Appendix: Cancellation of artificial boundaries in signed fragment patching, its limits and scaling

1. Premises and conventions

A periodic crystal is divided into a grid of M = M₁M₂M₃ equal cubic cells of edge a. In the linear-scaling three-dimensional fragment method (LS3DF), fragments with core lengths s₁, s₂, s₃ ∈ {1, 2} start at every grid point. Each carries the weight (−1)^(number of directions of length 1), which equals (−1)^(s₁+s₂+s₃). A skin of β whole cells (β = 0, 1, 2, …) surrounds every core, and the resulting box is terminated artificially. The box lengths are therefore n or n + 1 cells, with n = 1 + 2β. Boxes enter the signed sum with their skins, and every Mₖ is at least 2n + 1.

A contribution is called local if it depends on its position, orientation and surrounding atoms, but not on the length of the box to which it belongs.

2. The cancellation

The weight is a product over directions, so each count is a product of one-dimensional counts.

Bulk: a given cell lies in n + 1 long intervals and n short ones. Its count is (n + 1) − n = 1, which for β = 0 is 2 − 1.
Boundary: a given left end belongs to one long and one short interval. Its count is 1 − 1 = 0, and the same holds for a right end.

In three dimensions a cell has count 1·1·1 = 1, a face element 0·1·1 = 0, an edge element 0·0·1 = 0 and a corner 0·0·0 = 0. For β = 0 the cell count reads 8 − 12 + 6 − 1 = 1, and in two dimensions 4 − 4 + 1 = 1. The zeros hold separately at each position, so local boundary terms cancel in a disordered alloy as well.

3. What survives: a pair model of the alloy

The model represents ZnTe with a fraction x of the tellurium replaced by oxygen. Each cell is assumed to have 4 anion sites, occupied independently, and 4 cation sites. Oxygen atoms in different cells at offset d = (d₁, d₂, d₃) are assumed to interact with energy

J(d) = J₀ q^(|d₁|+|d₂|+|d₃|), q = e^(−u), u = a/λ,

where λ is the decay length and J₀ > 0. All other energies are local.

Along one direction, two cells at separation |d| ≤ n lie together in n + 1 − |d| long and n − |d| short intervals, giving count 1. For |d| > n the count is 0. Patching thus retains a pair exactly when all three |dₖ| ≤ n.

The link to the boundaries follows from the pair sum over one interval of L cells:

P(L) = Σᵢⱼ q^|i−j| = L(1 + q)/(1 − q) − 2q/(1 − q)² + 2q^(L+1)/(1 − q)².

The first term is bulk, the second is a constant end term, and the third couples opposite ends. In P(n + 1) − P(n) the end term cancels, while the coupling leaves −2q^(n+1)/(1 − q).

Let W = J₀ coth³(u/2) be the sum of J₀q^(|d₁|+|d₂|+|d₃|) over all offsets, including d = 0 as a normalising term. The missed fraction of W is

φ = 1 − (1 − g)³, g = 2q^(n+1)/(1 + q) = e^(−(n+½)u)/cosh(u/2).

Two distinct cells have the mean occupation product (4x)², and each pair is counted once. For Mₖ → ∞ the mean patched energy minus the mean direct energy, per cell, is

ΔE = −½(4x)² Wφ = −8x² Wφ.

4. Dimensional analysis and regimes

The energy scale is J₀, and the lengths enter through u and n. Hence ΔE/J₀ is a function of u, n and x alone.

Short decay length, u → ∞ at fixed n ≥ 1:
Wφ = 6J₀q^(n+1)[1 + 5q + O(q²)].
The leading term comes from the six offsets (±(n + 1), 0, 0) and their permutations.

Long decay length, u → 0 at fixed n:
φ = 1 − (n + ½)³u³[1 − 3n(n + 1)u/(2n + 1) + O(u²)],
Wφ = (8J₀/u³)[1 + u²/4 − (2n + 1)³u³/8 + O(u⁴)].
The missed energy then grows as λ³, although every local boundary term still cancels.

Crossover in u: φ = ½ requires
(n + ½)u + ln cosh(u/2) = ℓ, ℓ = −ln(1 − 2^(−1/3)).
For n = 1 the root is u = 0.976, and for n = 3 it is u = 0.444. For large n, with m = n + ½, it is u = ℓ/m − ℓ²/(8m³) + O(m^(−5)).

Box length: adding one skin layer raises n by 2 and multiplies g by e^(−2u). As n → ∞ at fixed u, φ = 3g − 3g² + O(g³).

Composition: ΔE per cell is quadratic in x, and the error per oxygen atom, ΔE/(4x) = −2xWφ, vanishes linearly as x → 0. Near full replacement, x = 1 − y gives ΔE = −8Wφ(1 − 2y + y²). The error reaches a tolerance τ per cell at x_τ = √(τ/(8Wφ)). A value x_τ > 1 means that every composition meets the tolerance.

5. Box length for a given tolerance

The largest admissible missed fraction is φ_τ = τ/(8x²W). If φ_τ ≥ 1, every n suffices, because φ < 1. Otherwise inversion of φ gives the real-valued threshold

n_τ = −½ − (1/u) ln{[1 − (1 − φ_τ)^(1/3)] cosh(u/2)},

and n is the smallest odd positive integer not below it. For φ_τ → 0,

n_τ = (1/u) ln[3/(φ_τ cosh(u/2))] − ½ − φ_τ/(3u) + O(φ_τ²).

6. Cost and its crossover

Let one solution for N atoms cost κN³, with the same κ for boxes and for the whole crystal and with terminating atoms left out. The eight boxes per grid point have volumes L₁L₂L₃, Lₖ ∈ {n, n + 1}, in cells. Their cubed volumes sum to G³, where

G = n³ + (n + 1)³ = (2n + 1)(n² + n + 1).

The ratio of patched to direct cost is G³/M². The costs are equal at M = G^(3/2), which for a cubic grid is an edge of √G cells. Since n² + n + 1 ≥ 2n + 1 for n ≥ 1, this edge is never below the smallest admitted edge 2n + 1, and the two coincide at n = 1.

For large n,
√G = √2 n^(3/2)[1 + 3/(4n) + O(n^(−2))].
Tightening the tolerance at fixed u therefore moves the crossover edge as √2[ln(1/φ_τ)/u]^(3/2) to leading order.

7. Numbers for the model of ZnTe alloyed with oxygen

The assumed parameters are a = 0.6 nm, λ = 0.3 nm and J₀ = 50 meV. They give u = 2 and W = 113 meV. The chosen conditions are x = 0.05, τ = 0.1 meV per cell and, for the cost ratio, a cubic grid with 20 cells per edge. The energies are those of Section 3 for Mₖ → ∞.

Skin β | n | φ | ΔE per cell (meV) | x_τ | crossover edge √G (cells) | cost ratio
0 | 1 | 0.0937 | −0.212 | 0.0343 | 3 | 1.14 × 10⁻⁵
1 | 3 | 0.00177 | −0.00401 | 0.250 | 9.54 | 0.0118
2 | 5 | 3.25 × 10⁻⁵ | −7.35 × 10⁻⁵ | 1.84 | 18.5 | 0.620

The model lies on the short-decay side of the n = 1 crossover, since u exceeds 0.976. The threshold is n_τ = 1.38, so fragments without a skin miss the tolerance and one skin layer meets it. With that layer the crossover edge is 5.72 nm, and on the chosen grid patching costs 0.0118 times the direct solution.

The missed energy −ΔE per cell rises with the decay length λ for every n, and longer boxes stay below the tolerance up to larger λ. The curves hold a = 0.6 nm, J₀ = 50 meV and x = 0.05 fixed. At the assumed λ = 0.3 nm only the curve for n = 1 lies above τ = 0.1 meV.

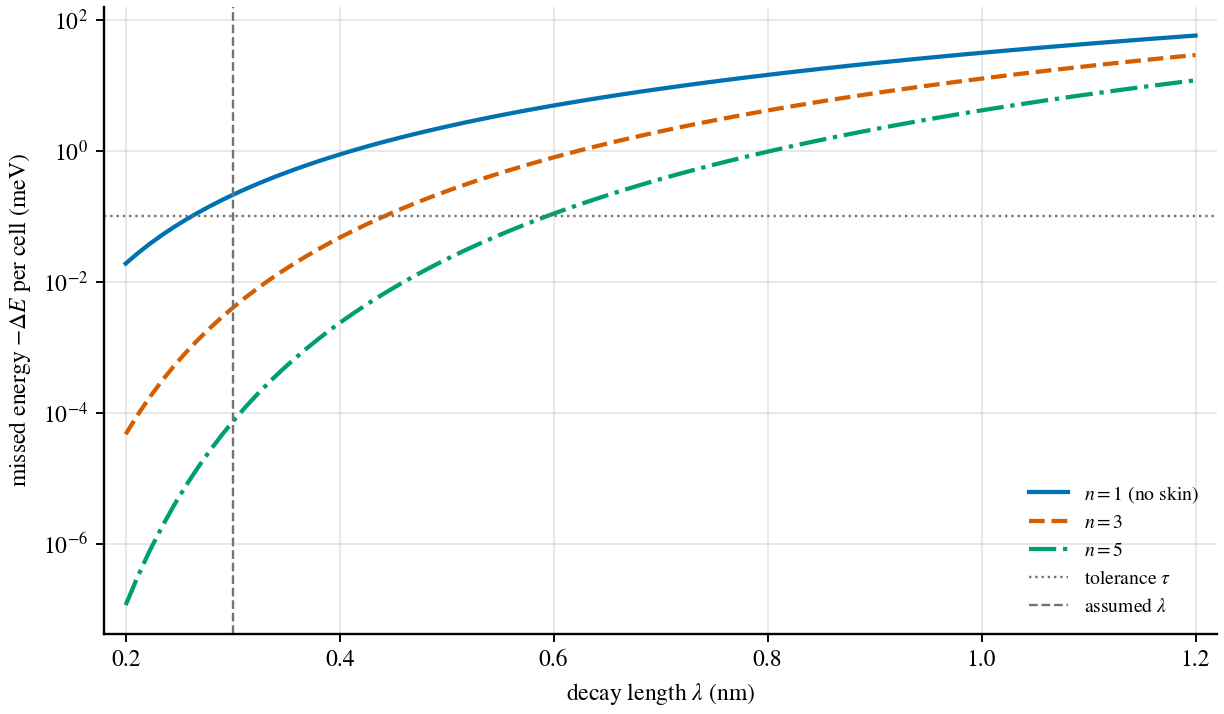

